\section*{Optimum cooling keeps a constant metal supersaturation}

A p-type silicon wafer contains dissolved copper and a fixed population of internal sinks. High temperature makes copper mobile but raises its solubility. Low temperature lowers the solubility but slows diffusion. The task is to find the temperature schedule $T(t)$ that leaves the least dissolved copper after a given time. For the model stated below, the answer is a constant ratio of dissolved concentration to solubility:
\begin{equation}
\frac{C}{C_{\mathrm{eq}}(T)}=1+\frac{E_s}{E_d}.
\label{eq:claim}
\end{equation}
Here $C$ is the dissolved copper concentration, $C_{\mathrm{eq}}$ is the solubility, and $E_s$ and $E_d$ are the activation energies of solubility and capture. The ratio $C/C_{\mathrm{eq}}$ is called the supersaturation ratio.

\subsection*{1. Premises}

The derivation uses the following premises.
\begin{enumerate}
\item The wafer temperature is uniform. It may be any positive, piecewise continuous function of time, and steps are allowed.
\item The number density $n$ and the radius $a$ of the spherical sinks are fixed. The sinks are dilute, so the concentration far from each sink equals the mean concentration $C$.
\item Diffusion around each sink is quasi-steady, and the concentration at its surface is $C_{\mathrm{eq}}(T)$. Capture needs no further nucleation step.
\item The acceptor density is fixed. $C$ counts all dissolved copper, and the diffusivity $D$ and the solubility are effective quantities for that doping. Both follow Arrhenius laws with positive, constant energies:
\begin{equation}
D=D_0e^{-E_d/k_BT},\qquad
C_{\mathrm{eq}}=C_s e^{-E_s/k_BT}.
\label{eq:arrhenius}
\end{equation}
\item No copper enters or leaves the wafer during the schedule. The initial concentration satisfies $0<C_0<(1+E_s/E_d)C_s$.
\end{enumerate}
The last inequality ensures that the required starting temperature is finite and positive, as Section 4 shows.

\subsection*{2. From diffusion to a capture rate}

Let $\rho$ be the distance from the centre of one sink. Quasi-steady diffusion with spherical symmetry requires
\begin{equation}
\frac{d}{d\rho}\left(\rho^2\frac{dc}{d\rho}\right)=0 .
\end{equation}
Two integrations give a constant plus a term proportional to $1/\rho$. The conditions $c(a)=C_{\mathrm{eq}}$ and $c(\infty)=C$ fix both constants:
\begin{equation}
c(\rho)=C-(C-C_{\mathrm{eq}})\frac{a}{\rho}.
\end{equation}
The number of copper atoms entering the sink per unit time is the inward flux density times the surface area:
\begin{equation}
4\pi a^2D\left.\frac{dc}{d\rho}\right|_{\rho=a}
=4\pi aD(C-C_{\mathrm{eq}}).
\end{equation}
Multiplication by the sink density $n$ gives the loss of dissolved copper per unit volume:
\begin{equation}
\frac{dC}{dt}=-\kappa(T)\,[C-C_{\mathrm{eq}}(T)],
\qquad
\kappa=\kappa_0e^{-E_d/k_BT},
\qquad
\kappa_0=4\pi anD_0 .
\label{eq:rate}
\end{equation}
The quantity $\kappa$ is the capture rate coefficient, with the unit of inverse time.

For $C<C_{\mathrm{eq}}$ the same equation describes release of copper from the sinks. If the sinks hold no copper, release is impossible and $dC/dt=0$ in that case. Both cases are included in the proof below.

The concentration stays positive under every schedule. Indeed, $C_{\mathrm{eq}}>0$ and $\kappa<\kappa_0$ give $dC/dt\geq-\kappa_0C$, hence $C(t)\geq C_0e^{-\kappa_0t}>0$. Negative powers of $C$ are therefore defined throughout.

\subsection*{3. A variable that separates the optimisation}

Define the energy ratio and the inverse supersaturation ratio:
\begin{equation}
r=\frac{E_s}{E_d},\qquad
u=\frac{C_{\mathrm{eq}}(T)}{C}.
\end{equation}
Both Arrhenius factors contain the same temperature. Eliminating it gives
\begin{equation}
\frac{\kappa}{\kappa_0}
=\left(\frac{C_{\mathrm{eq}}}{C_s}\right)^{1/r}
=u^{1/r}\left(\frac{C}{C_s}\right)^{1/r}.
\label{eq:elim}
\end{equation}
Now introduce
\begin{equation}
y=\left(\frac{C}{C_s}\right)^{-1/r}.
\end{equation}
Because $r>0$, a larger $y$ means less dissolved copper. The chain rule and equation~\eqref{eq:rate} give
\begin{equation}
\frac{dy}{dt}
=-\frac{y}{rC}\frac{dC}{dt}
=\frac{y\,\kappa}{r}(1-u).
\end{equation}
Substituting equation~\eqref{eq:elim} cancels every power of $C$:
\begin{equation}
\frac{dy}{dt}=\frac{\kappa_0}{r}\,g(u),
\qquad
g(u)=u^{1/r}(1-u).
\label{eq:y}
\end{equation}
The gain in $y$ at each instant thus depends on the chosen supersaturation alone, and not separately on the concentration. Maximising the integral of $g$ is then the same as maximising $g$ at each instant.

If empty sinks prevent release at $u>1$, then $dy/dt=0$ replaces the negative value in equation~\eqref{eq:y}. At $u=1$ both expressions are zero.

\subsection*{4. The optimum and its proof}

Differentiation gives
\begin{equation}
\frac{dg}{du}
=u^{1/r-1}\left[\frac1r-\left(1+\frac1r\right)u\right].
\end{equation}
The factor before the bracket is positive. The bracket is positive for $u<1/(1+r)$ and negative for $u>1/(1+r)$. Hence $g$ has one global maximum on $u>0$, at
\begin{equation}
u_*=\frac{1}{1+r},
\qquad
g_*=\frac{r}{1+r}(1+r)^{-1/r}.
\label{eq:gstar}
\end{equation}
For every permitted schedule, integration over time gives
\begin{equation}
y(t)\leq y(0)+\frac{\kappa_0g_*}{r}\,t .
\label{eq:bound}
\end{equation}
The bound also covers empty sinks, because zero is smaller than $g_*$. Equality at time $t$ requires $u=u_*$ at every point of continuity of the schedule up to that time. This is equation~\eqref{eq:claim}.

It remains to show that the bound can be reached. Setting $C_{\mathrm{eq}}(T)=C/(1+r)$ in equation~\eqref{eq:arrhenius} gives
\begin{equation}
T=\frac{E_s}{k_B\ln[(1+r)C_s/C]} .
\label{eq:TC}
\end{equation}
The initial condition in premise 5 makes the logarithm positive at the start. Along the schedule $C>C_{\mathrm{eq}}$, so $C$ falls and the logarithm grows. The temperature therefore remains positive and falls continuously. If the wafer starts at another temperature, the unconstrained optimum begins with a step to
\begin{equation}
T_0=\frac{E_s}{k_B\ln[(1+r)C_s/C_0]} .
\end{equation}

The proof does not contain a preferred end time. The same schedule therefore gives the least dissolved copper at every later time, and stopping it earlier or later requires no change to its preceding part.

A direct differentiation of the capture rate confirms the condition. Write $\beta=1/(k_BT)$ and hold the present concentration $C$ fixed. Then
\begin{equation}
\frac{\partial}{\partial\beta}
\left[\kappa(C-C_{\mathrm{eq}})\right]
=-E_d\kappa\left[C-\left(1+\frac{E_s}{E_d}\right)C_{\mathrm{eq}}\right].
\end{equation}
The derivative vanishes at the supersaturation in equation~\eqref{eq:claim}. At that point the gain from faster diffusion on heating balances the loss of driving force from higher solubility.

\subsection*{5. Concentration and temperature against time}

Let $\kappa_i=\kappa(T_0)$ be the capture rate coefficient just after the initial step. Along the optimum, $C-C_{\mathrm{eq}}=rC/(1+r)$. Equation~\eqref{eq:elim} with constant $u$ gives $\kappa=\kappa_i(C/C_0)^{1/r}$, so
\begin{equation}
\frac{dC}{dt}
=-\frac{r\kappa_i}{1+r}\,C
\left(\frac{C}{C_0}\right)^{1/r}.
\end{equation}
Multiplication by $-(1/r)C^{-1-1/r}C_0^{1/r}$ turns the left side into the derivative of $(C/C_0)^{-1/r}$:
\begin{equation}
\frac{d}{dt}\left(\frac{C}{C_0}\right)^{-1/r}
=\frac{\kappa_i}{1+r}.
\end{equation}
Integration from $C=C_0$ at $t=0$ yields
\begin{equation}
C(t)=C_0\left(1+\frac{t}{\tau}\right)^{-E_s/E_d},
\qquad
\tau=\frac{1+E_s/E_d}{\kappa_i}.
\label{eq:Ct}
\end{equation}
For $t/\tau\to\infty$ this becomes a power law:
\begin{equation}
C(t)\sim
(1+r)^{1+r}\,C_s\,(\kappa_0t)^{-r},
\qquad r=\frac{E_s}{E_d}.
\label{eq:tail}
\end{equation}
The initial concentration cancels from this limit because $\tau^r$ is proportional to $1/C_0$. The power law assumes that the premises continue to hold as the temperature falls towards zero.

At finite time the logarithmic slope follows from equation~\eqref{eq:Ct}:
\begin{equation}
-\frac{d\ln C}{d\ln t}=r\,\frac{t}{t+\tau}.
\label{eq:slope}
\end{equation}
It rises from zero towards $r$. A slope measured over a short anneal is thus smaller than $E_s/E_d$ even when the schedule is optimal.

Insertion of equation~\eqref{eq:Ct} into equation~\eqref{eq:TC} gives the temperature programme:
\begin{equation}
\frac1T=\frac1{T_0}
+\frac{k_B}{E_d}\ln\left(1+\frac{t}{\tau}\right).
\label{eq:Tt}
\end{equation}
Its derivative gives the required cooling rate:
\begin{equation}
-\frac{dT}{dt}=\frac{k_BT^2}{E_d(t+\tau)} .
\label{eq:cool}
\end{equation}
Both $T^2$ and $1/(t+\tau)$ fall with time, so cooling is fastest just after the initial step.

\subsection*{6. Cost of holding another supersaturation}

Suppose a controller holds a constant ratio $S=C/C_{\mathrm{eq}}>1$, with $C_0<SC_s$ so that its starting temperature is finite. Equation~\eqref{eq:y} then makes $y$ grow linearly at the rate $\kappa_0g(1/S)/r$. To reach the same lower concentration from the same $C_0$, the time is longer than the optimum by the factor
\begin{equation}
\frac{t_S}{t_*}=\frac{g_*}{g(1/S)} .
\label{eq:penalty}
\end{equation}
For a small error, set $\delta=\ln[S/(1+r)]$. The first derivative of $\ln g$ with respect to $\ln u$ vanishes at the optimum, and the second derivative is $-(1+r)/r^2$. A Taylor expansion gives
\begin{equation}
\frac{t_S}{t_*}=1+\frac{1+r}{2r^2}\,\delta^2+O(\delta^3).
\end{equation}
The time penalty is thus quadratic in a small logarithmic error of the supersaturation.

\subsection*{7. Numerical illustration: copper capture in a p-type wafer}

Consider a model p-type silicon wafer with 10¹⁴ cm$^{-3}$ of dissolved copper. The assumed effective energies are $E_d=$ 0.3 eV and $E_s=$ 1.5 eV. The assumed prefactors are $C_s=$ 5 × 10²³ cm$^{-3}$ and $D_0=$ 10⁻³ cm$^2$/s. The sinks have an assumed density of 10⁷ cm$^{-3}$ and an assumed radius of 100 nm. All results below belong to this model.

The energy ratio is $r=$ 5, so the optimum supersaturation ratio is 6. The sink formula gives $\kappa_0=$ 1.26 s$^{-1}$. The wafer is first stepped to $T_0=$ 722 K, where $\kappa_i=$ 0.0101 s$^{-1}$ and $\tau=$ 595 s. Equations~\eqref{eq:Ct} and~\eqref{eq:Tt} then give the following programme.

\begin{center}
\begin{tabular}{lll}
\hline
Time (s) & Temperature (K) & Dissolved copper (cm$^{-3}$)\\
\hline
0 & 722 & 10¹⁴\\
600 & 630 & 3.06 × 10¹²\\
1200 & 587 & 4.00 × 10¹¹\\
1800 & 560 & 9.45 × 10¹⁰\\
\hline
\end{tabular}
\end{center}

Equation~\eqref{eq:cool} gives a cooling rate of 0.251 K/s just after the step and 0.0376 K/s at the end. The final logarithmic slope from equation~\eqref{eq:slope} is 3.76, still below the limiting value 5.

For comparison, integration of equation~\eqref{eq:rate} at constant temperature gives
\begin{equation}
C(t)=C_{\mathrm{eq}}+(C_0-C_{\mathrm{eq}})e^{-\kappa t}.
\end{equation}
Among constant temperatures between $T_0/2$ and $T_0$, the one leaving the least copper after 1800 s is 602 K. It leaves 2.33 × 10¹¹ cm$^{-3}$, which is 2.46 times the concentration left by the optimum cooling schedule. Holding the supersaturation ratio at 2 instead of 6 would multiply the time needed for any chosen reduction by 1.34, according to equation~\eqref{eq:penalty}.

Time $t$ runs from 0 to 1800 s in the figure, which shows the dissolved copper under optimum cooling and at constant temperatures of 550 K, 602 K and 650 K, with $C_0=$ 10¹⁴ cm$^{-3}$ and the energies, prefactors and sinks of the model held fixed. The curve for optimum cooling lies below the other three at every time after the start. At 650 K the concentration levels off at the solubility, while at 550 K slow capture still leaves more copper at the end than optimum cooling does.

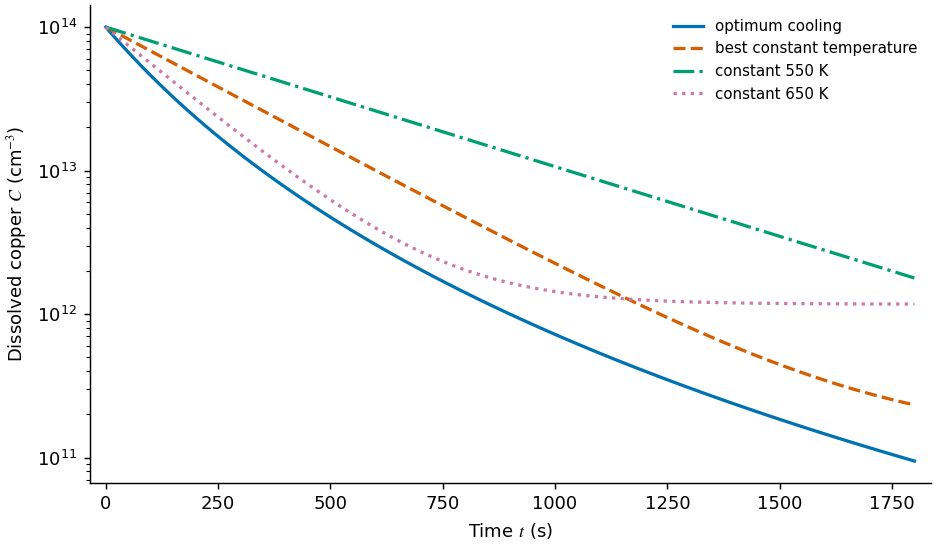

